# Electrostatic clamp limit on gas-cooled beam power

Consider a wafer that is heated by an ion beam in vacuum and cooled by gas in the gap between its back face and an electrostatic chuck. The gas pushes the wafer away from the chuck, and the electric field pulls it back. If the heat-transfer coefficient of the gas is proportional to its pressure, the electrostatic pull sets a ceiling on the heat flux that can be removed at a given temperature rise.

Let $V$ be the voltage between electrode and wafer, $d$ the thickness of the insulating dielectric, $K$ its relative permittivity and $g$ the width of the gas gap. Under the premises listed below, the wafer stays clamped when the gas pressure $p$ satisfies

$$
p<P,\qquad P\equiv\frac{\varepsilon_0}{2}\left(\frac{V}{g+d/K}\right)^2. \tag{1}
$$

We call $P$ the clamping pressure. If the heat-transfer coefficient across the gap is $h=Cp$ and the permitted temperature rise is $\Delta T$, the steady absorbed flux $q$ obeys

$$
q<q_{\max},\qquad q_{\max}\equiv C\,\Delta T\,\frac{\varepsilon_0}{2}\left(\frac{V}{g+d/K}\right)^2. \tag{2}
$$

Route A derives both inequalities from local balances of field, force and heat flux. Route B derives them from the energy of the whole system and uses no result of Route A.

## Model and conventions

We use SI units, with $\varepsilon_0$ the vacuum permittivity. Charges, forces, energies and heat capacities are per unit wafer area unless stated otherwise. The $z$ axis points from the electrode towards the wafer, so a positive force lifts the wafer. The electrode surface is at $z=0$, the dielectric fills $0<z<d$, and the gas fills $d<z<d+g$. The wafer is at potential zero and the electrode at $V>0$. We abbreviate

$$
s=g+\frac{d}{K}.
$$

Both routes start from five premises.

1. **Geometry.** The layers are flat, parallel, rigid and laterally uniform, so the fields depend on $z$ alone and there are no edge fields.
2. **Electrical properties.** Wafer and electrode are conductors. The wafer has a connection that drains the beam charge, so $V$ is the actual potential difference between them. The dielectric is a linear insulator with constant $K$ along $z$ and carries no free charge in its volume or on its surface. The gas is an uncharged insulator of relative permittivity 1.
3. **Supports.** The wafer rests on rigid supports of height $g$ that can push but cannot pull. Their share of the area is taken as zero, and they carry no heat.
4. **Loads.** The gas has a uniform pressure $p>0$ behind the wafer, and the pressure in front is zero. The gas, the field and the supports supply all the forces in the model; weight, adhesion and beam momentum are set to zero.
5. **Heat.** The wafer absorbs a uniform, constant flux $q$ and loses heat through the gas alone. The flux across the gap is $h\theta$, where $\theta$ is the temperature of the wafer's back face minus that of the dielectric's top surface. That surface is held at a fixed temperature. The coefficient is $h=Cp$ with constant $C>0$, and operation is permitted when $\theta\le\Delta T$.

## Route A: local balances of field, force and heat flux

### A1. The field in the gap

Let $E_d$ and $E_g$ be the $z$ components of the electric field in the dielectric and in the gap. Neither region contains free charge, so Gauss's law makes each field uniform. The interface at $z=d$ carries no free charge either, so the electric displacement is continuous there:

$$
K\varepsilon_0E_d=\varepsilon_0E_g .
$$

The potential drops across the two layers add up to the applied voltage:

$$
E_d\,d+E_g\,g=V .
$$

Substituting $E_d=E_g/K$ into the second equation gives

$$
E_g=\frac{V}{g+d/K}=\frac{V}{s},\qquad E_d=\frac{V}{Ks}. \tag{3}
$$

The dielectric thus takes the same share of the voltage as a gas layer of thickness $d/K$ would.

### A2. The force on the wafer

The field vanishes inside the conducting wafer, so it falls from $E_g$ to zero across a charge layer at the back face. Give this layer a small thickness $\delta$, starting at $z_b=d+g$, and an arbitrary total charge density $\rho(z)$ per unit volume. Within it Gauss's law reads $\rho=\varepsilon_0\,dE/dz$. The charge of the layer is

$$
\sigma=\int_{z_b}^{z_b+\delta}\rho\,dz=\varepsilon_0\,(0-E_g)=-\varepsilon_0E_g .
$$

Each slice of the layer feels the force $\rho E\,dz$, with $E$ the field at that slice. The total electric force is therefore

$$
f=\int_{z_b}^{z_b+\delta}\varepsilon_0E\,\frac{dE}{dz}\,dz
=\frac{\varepsilon_0}{2}\Big[E^2\Big]_{z_b}^{z_b+\delta}
=-\frac{\varepsilon_0}{2}E_g^2 . \tag{4}
$$

Neither $\delta$ nor the shape of $\rho(z)$ appears in the result, so it holds in the limit of a surface charge. It can be written $f=\sigma E_g/2$: the charge feels the mean of the fields on its two sides. The sign is negative, so the force points towards the electrode. Inserting Eq. (3) gives $f=-P$, with $P$ as defined in Eq. (1).

### A3. The force balance

Let $N$ be the force that the supports exert on the wafer. For a wafer at rest the three forces sum to zero:

$$
N+p-P=0,\qquad\text{so}\qquad N=P-p . \tag{5}
$$

In this route "clamped" means that the wafer presses on its supports, $N>0$. By Eq. (5) this is the condition $p<P$, which is Eq. (1). At $p=P$ the supports are unloaded. For $p>P$ equilibrium would need $N<0$, which premise 3 excludes, and the wafer lifts.

### A4. The steady heat flux

Let the wafer extend from its back face $z_b$ to its front face $z_f$. The beam deposits a power $S(z)\ge0$ per unit volume, with

$$
\int_{z_b}^{z_f}S(z)\,dz=q .
$$

Let $j(z)$ be the heat flux in the $+z$ direction. In a steady state no slice of the wafer gains energy, so $dj/dz=S$. No heat leaves the front face, so $j(z_f)=0$. Integrating from $z$ to the front face gives

$$
j(z)=-\int_z^{z_f}S(z')\,dz',\qquad j(z_b)=-q . \tag{6}
$$

The flux $q$ thus leaves the back face towards the chuck, whatever the depth profile of the deposition. It must equal the flux $h\theta$ carried by the gas:

$$
q=Cp\,\theta .
$$

Now apply the thermal requirement $\theta\le\Delta T$ and then the mechanical requirement $p<P$:

$$
q=Cp\,\theta\le Cp\,\Delta T<CP\,\Delta T .
$$

The right-hand side is $q_{\max}$, so this is Eq. (2).

## Route B: energy of the whole system

In this route the gap is a coordinate $x$ that the wafer is free to change, subject to the constraint $x\ge g$ set by the supports. We find the work needed to change $x$ and ask when $x=g$ is a stable position.

### B1. The stored energy

Dirichlet's principle applies to a linear medium without free charge between conductors at fixed potentials. It states that, among all continuous, piecewise smooth potentials with the prescribed boundary values, the electrostatic potential minimises the field energy. Here that energy is

$$
U[\varphi]=\frac12\int_0^{d+x}\varepsilon(z)\,\varphi'(z)^2\,dz,\qquad \varphi(0)=V,\quad\varphi(d+x)=0,
$$

where the prime denotes $d/dz$, and $\varepsilon=K\varepsilon_0$ in the dielectric and $\varepsilon=\varepsilon_0$ in the gap.

The boundary values require $\int\varphi'\,dz=-V$. Write $\varphi'$ as the product of $\sqrt{\varepsilon}\,\varphi'$ and $1/\sqrt{\varepsilon}$. The Cauchy–Schwarz inequality then gives

$$
V^2=\left(\int\varphi'\,dz\right)^2\le\int\varepsilon\,\varphi'^2\,dz\int\frac{dz}{\varepsilon}
=2U[\varphi]\,\frac{x+d/K}{\varepsilon_0}.
$$

Equality is reached when $\varphi'$ is proportional to $1/\varepsilon$, and the constant of proportionality can be chosen to meet the boundary values. The minimum, which is the stored energy, is therefore

$$
U(x)=\frac12\,\Gamma(x)\,V^2,\qquad \Gamma(x)=\frac{\varepsilon_0}{x+d/K}. \tag{7}
$$

This identifies $\Gamma$ as the capacitance per unit area, and the electrode carries the charge $Q=\Gamma V$.

### B2. The work done by the supplies

Move the wafer slowly by $dx$ while a voltage source holds $V$ fixed and a gas reservoir holds $p$ fixed. The source delivers the charge $dQ$ and does the work $V\,dQ$. The gas does the work $p\,dx$ on the wafer. By conservation of energy, an external agent that moves the wafer must supply the remainder,

$$
dG=dU-V\,dQ-p\,dx .
$$

Since $V$ and $p$ are constant, this integrates to $G=U-VQ-px$, up to a constant. Equation (7) gives $VQ=2U$, so the source term reverses the sign of the electrical contribution:

$$
G(x)=-\frac{\varepsilon_0V^2}{2\,(x+d/K)}-px . \tag{8}
$$

The function $G$ is the potential energy for the motion of the wafer with both supplies connected.

### B3. Stability against lifting

In this route "clamped" means that $x=g$ is a local minimum of $G$ on the allowed range $x\ge g$. The first two derivatives are

$$
\frac{dG}{dx}=\frac{\varepsilon_0V^2}{2\,(x+d/K)^2}-p,\qquad
\frac{d^2G}{dx^2}=-\frac{\varepsilon_0V^2}{(x+d/K)^3}<0 . \tag{9}
$$

The second derivative is negative everywhere, so $G$ has no minimum at any $x>g$: the wafer cannot hover stably above its supports. At $x=g$ the slope is $P-p$, and there are three cases.

- For $p<P$ the slope is positive. A small lift costs work, and $x=g$ is a local minimum.
- For $p=P$ the slope is zero. The negative curvature makes any lift lower $G$, so the position is unstable.
- For $p>P$ the slope is negative at $x=g$ and becomes more negative with increasing $x$, so the wafer is driven away.

Stable clamping is therefore equivalent to the strict inequality $p<P$, which is Eq. (1).

The same function gives the margin of a clamped wafer. With $y=x+d/K$, Eq. (8) becomes $G=-Ps^2/y-py$ plus a constant, and the resting position is $y=s$. For $p<P$ the slope vanishes at $y=s\sqrt{P/p}$, where $G$ has its maximum. The values of $-Ps^2/y-py$ at the maximum and at rest are $-2s\sqrt{Pp}$ and $-s(P+p)$. The lift $\ell$ needed to reach the maximum and the height $G_b$ of the barrier are thus

$$
\ell=s\left(\sqrt{\frac{P}{p}}-1\right),\qquad G_b=s\left(\sqrt P-\sqrt p\right)^2 . \tag{10}
$$

Both tend to zero as $p$ approaches $P$.

### B4. The energy budget of the wafer

Treat the clamped wafer as one body at a uniform temperature, with a constant heat capacity $H$ per unit area. The first law of thermodynamics equates its rate of energy gain to the absorbed flux minus the flux lost to the gas:

$$
H\,\frac{d\theta}{dt}=q-Cp\,\theta .
$$

If the beam is switched on at $t=0$ with $\theta=0$, the solution is

$$
\theta(t)=\frac{q}{Cp}\left(1-e^{-t/\tau}\right),\qquad\tau=\frac{H}{Cp}. \tag{11}
$$

The rise grows monotonically and tends to $q/(Cp)$. It stays within $\Delta T$ for an exposure of unlimited length when this limit is at most $\Delta T$, and it exceeds $\Delta T$ after a finite time otherwise. Cooling therefore puts a lower bound on the pressure, while stability puts an upper bound on it:

$$
\frac{q}{C\,\Delta T}\le p<P . \tag{12}
$$

A pressure that meets both conditions exists if and only if $q/(C\Delta T)<P$, which is Eq. (2). Every flux below $q_{\max}$ can be carried by a pressure in this window, while $q_{\max}$ itself cannot, so $q_{\max}$ is the least upper bound.

## Worked example: an AlN chuck

Take $V$ = 2 kV across $d$ = 200 µm of AlN and a gap of $g$ = 1 µm. We treat the AlN as an insulating wurtzite layer with its $c$ axis along $z$, so the static dielectric constant parallel to $c$ applies: $K$ = 9.21 (compiled value, Feneberg 2013).

For the gas we assume a model coefficient $C$ = 0.5 W/(m² K Pa), and the permitted rise is $\Delta T$ = 50 K. The thermal results rest on this assumed $C$ and belong to the model.

| Quantity | Formula | Value |
|---|---|---|
| Equivalent gap | $s=g+d/K$ | 22.7 µm |
| Field in the gap | $E_g=V/s$ | 88.0 MV/m |
| Field in the dielectric | $E_d=E_g/K$ | 9.56 MV/m |
| Clamping pressure | $P=\varepsilon_0E_g^2/2$ | 34.3 kPa |
| Bound on the heat-transfer coefficient | $CP$ | 17.2 kW/(m² K) |
| Bound on the absorbed flux | $q_{\max}=CP\,\Delta T$ | 85.8 W/cm² |

For a uniformly irradiated wafer of diameter 300 mm, the flux bound corresponds to an absorbed beam power of 60.6 kW.

Suppose that the beam deposits $q$ = 10 W/cm². The window of Eq. (12) then runs from 4 kPa up to 34.3 kPa. Solving Eq. (2) for the voltage shows that the window stays open as long as

$$
V>s\sqrt{\frac{2q}{\varepsilon_0\,C\,\Delta T}},
$$

and the right-hand side is 683 V for this flux.

A pressure of 10 kPa lies inside the window at the full voltage. It gives a steady rise of 20 K and leaves a support force of $N$ = 24.3 kPa. By Eq. (10), the barrier against release is 0.165 J/m², reached at a lift of 19.4 µm. With an assumed heat capacity $H$ = 1000 J/(m² K), the model wafer approaches its steady temperature with the time constant $\tau$ = 0.200 s.

## What each route assumes

Premises 1 to 5 are common to both routes. The routes differ in the laws they invoke and in what they add to those premises.

| | Route A | Route B |
|---|---|---|
| Electrostatics | Gauss's law and continuity of the displacement | Dirichlet's principle |
| Source of the force | Force $\rho E$ on the charge in the wafer | Work in a slow, reversible displacement |
| Meaning of "clamped" | Positive support force | Local minimum of $G$ at $x=g$ |
| Supplies | Values of $V$ and $p$ at the resting position | $V$ and $p$ held constant during a displacement |
| Wafer temperature | May vary with depth | Uniform, with constant heat capacity |
| Time dependence | Steady state assumed | Steady state reached as a limit |

### Route A

Route A works at a single position of the wafer, so it needs no premise about how the supplies respond to motion. For the same reason it gives the support force but no barrier against release. It assumes a steady thermal state and does not describe the approach to it.

It places no condition on the depth profile of the heating. Equation (6) gives $j\le0$ throughout the wafer. If heat flows by Fourier's law, $j=-\kappa_w\,dT/dz$ with wafer conductivity $\kappa_w>0$, the temperature $T$ cannot decrease from the back face to the front. Equation (2) therefore remains a necessary condition when the permitted rise is imposed on any other plane of the wafer.

### Route B

Route B assumes that the displacement is reversible, so that all the work is accounted for by $G$. It also assumes that the supplies keep $V$ and $p$ constant while the wafer moves. In return it gives the instability at $p=P$ and the barrier of Eq. (10). The uniform-temperature premise gives the transient of Eq. (11), and $H$ drops out of the final bound.

The threshold does not depend on the voltage source staying connected. If the electrode is isolated with the charge $Q=\varepsilon_0V/s$, no source does work, and the potential energy becomes

$$
G_Q(x)=\frac{Q^2}{2\Gamma(x)}-px,\qquad \frac{dG_Q}{dx}=\frac{Q^2}{2\varepsilon_0}-p=P-p .
$$

The threshold is again $p=P$. The slope is now the same at every $x$, so the maximum described by Eq. (10) belongs to the constant-voltage premise. In both cases the slope at $x=g$ equals the support force $N$ of Eq. (5), which is why the two meanings of "clamped" give the same inequality.

### Premises that enter both routes

Agreement between the routes does not test the premises they share. Two of these can be relaxed with the equations already at hand.

**The uncharged dielectric.** This premise enters Route A through the interface condition and Route B through Dirichlet's principle. With a fixed free charge $\sigma_s$ per unit area on the dielectric's top surface, the interface condition becomes $\varepsilon_0E_g-K\varepsilon_0E_d=\sigma_s$. Combining it with the unchanged voltage sum gives

$$
E_g=\frac{1}{s}\left(V+\frac{\sigma_s\,d}{K\varepsilon_0}\right).
$$

Equation (4) still holds, so Eqs. (1) and (2) apply with $V$ replaced by the bracket. The pull vanishes at $\sigma_s=-K\varepsilon_0V/d$, which in the example is a negative charge of 5.09 × 10¹¹ elementary charges per cm².

**The linear cooling law.** This premise enters through the flux $Cp\,\theta$ in steps A4 and B4. Suppose instead that the permitted rise is shared between the resistance $1/(Cp)$ and a pressure-independent thermal resistance $R_s\ge0$ in series with it, both for unit area. The steady rise is then $q\,[1/(Cp)+R_s]$. The permitted flux still increases with $p$, so $p<P$ gives

$$
q<\frac{\Delta T}{1/(CP)+R_s}=\frac{q_{\max}}{1+CPR_s}\le q_{\max}. \tag{13}
$$

If the rise is measured from the electrode, conduction through the dielectric contributes $R_s=d/\kappa$. With the AlN conductivity $\kappa$ = 285 W/(m K) (compiled value at 300 K, Ioffe Institute), the bound of the example becomes 84.8 W/cm².

A model gap law $1/h=1/(Cp)+g/\kappa_g$, which levels off at the conductance $\kappa_g/g$ at high pressure, has the same form with $R_s=g/\kappa_g$. For an assumed gas conductivity $\kappa_g$ = 0.15 W/(m K), and with the rise again measured from the dielectric's top surface, the bound is 77.0 W/cm². Both values lie below $q_{\max}$, and by Eq. (13) the ceiling of Eq. (2) remains a necessary condition for every $R_s\ge0$.

The voltage $V$ is varied in the figure, which compares the ceiling of Eq. (2) with the bound of Eq. (13) for these two series resistances, with $d$, $K$, $g$, $C$ and $\Delta T$ held at the values of the example. The ceiling grows as $V^2$ and passes the beam flux of 10 W/cm² at 683 V, where the three curves nearly coincide. The series resistances matter more as the voltage rises: at 2 kV the dielectric lowers the bound by 1.2% and the model gap law by 10%.

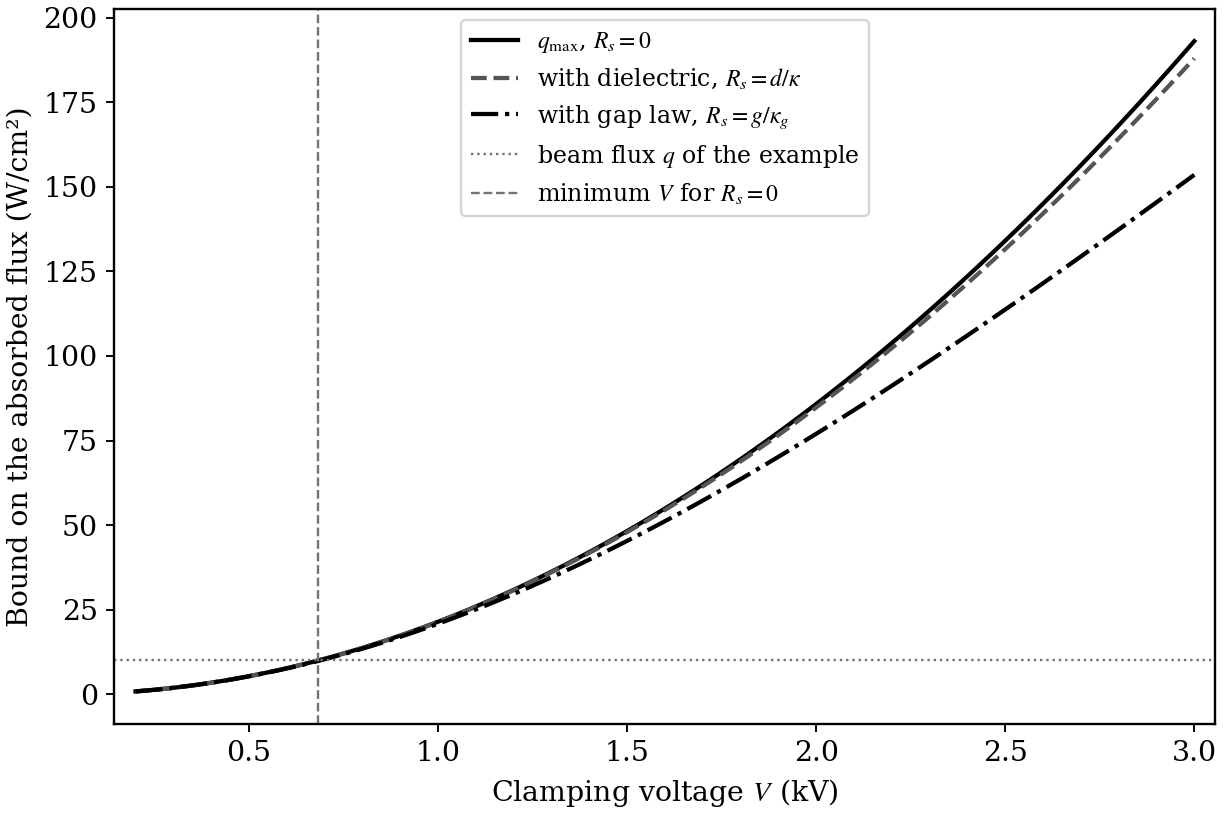

